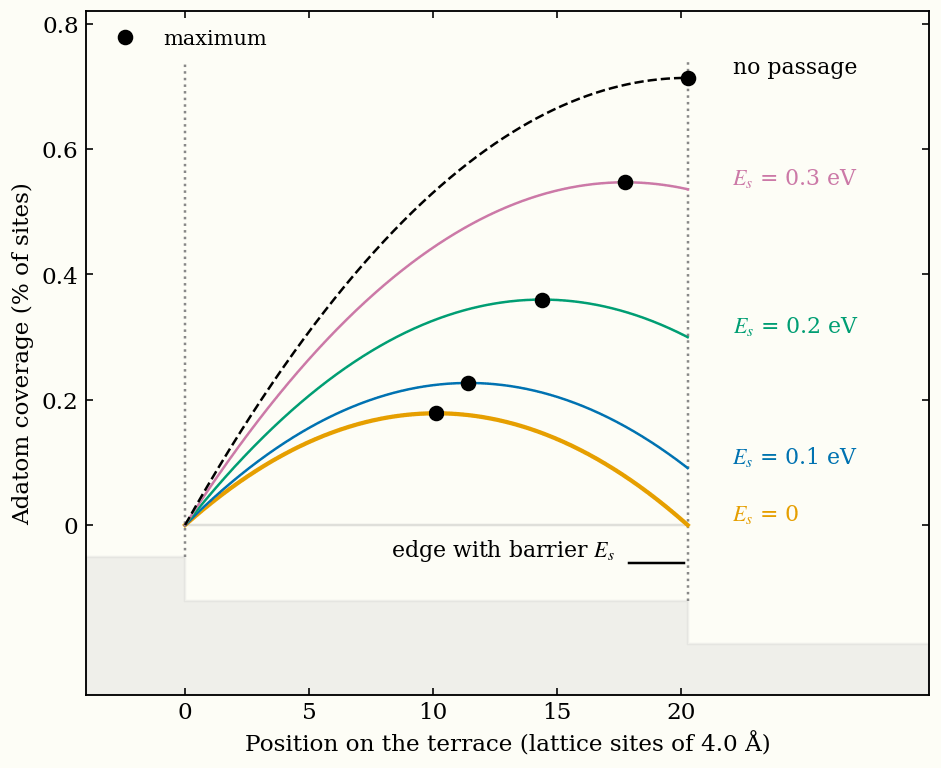

> **Q:** I have these coverage profiles for several step-edge barriers. How do I get from them to a number, and to a decision on whether the barrier matters?

**A:** Use the black dots. Each curve adds one piece.

**Orange: the dot is a divide.** Adatoms flow down the coverage gradient, and at the maximum the net current is zero. In steady state, with negligible evaporation and no islands, the deposition left of the dot feeds the ascending step at the left. The deposition right of it leaves over the descending edge. Without a barrier the split is half and half.

**Blue: the edge fills up.** With a barrier, a finite coverage has to build up at the right edge to drive atoms across it. The dot moves right, so fewer atoms go down.

**Teal: now the number.** Call the terrace width $w$ and the dot's position $x_m$. The share going down is $(w-x_m)/w$. With $w\approx20.3$ and $x_m\approx14.4$ sites, that is $5.9/20.3\approx0.29$.

You can also express the barrier as a length $l_s$, the stretch of plain terrace that would resist the current equally. Matching the current over the edge to the slope there gives

$$l_s=w\,\frac{x_m-w/2}{w-x_m}\approx20.3\times\frac{4.25}{5.9}\approx15\ \text{sites}.$$

In this model $E_s=kT\ln(1+l_s)$, with $l_s$ in sites. At 570 °C, $kT=0.0727$ eV, so you recover 0.20 eV from positions alone, without using the coverage scale.

**Pink: now the decision.** A reasonable criterion is $l_s>w$: crossing the edge is then harder than crossing the whole terrace. The formula puts that threshold at $x_m=\tfrac34w$, about 15.2 sites. Draw a vertical line there and see which finite-barrier dots lie beyond it. For those, less than a quarter of the deposited atoms go down.

The threshold corresponds to about 0.22 eV *for this terrace*. Since $l_s$ is fixed by barrier and temperature, a wider terrace can bring the same barrier back below the threshold. Judge $l_s/w$, not the barrier in eV alone.

**Dashed: the ceiling.** With no passage, the dot reaches the edge and can go no further. All the curves have the same curvature, set by flux over diffusion, so the peak height grows as $x_m^2$. Moving the dot from mid-terrace to the edge doubles $x_m$ and quadruples the peak; check it against the orange and dashed maxima. However high you make the barrier, it can't raise the peak coverage further on this terrace.

One caution before you transfer the numbers: this is a step-flow model with parameters close to those used for GaAs(001), and the barriers are trial values. For your own system, recompute $l_s$ with your barrier and temperature, then compare it with your terrace width.

The calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
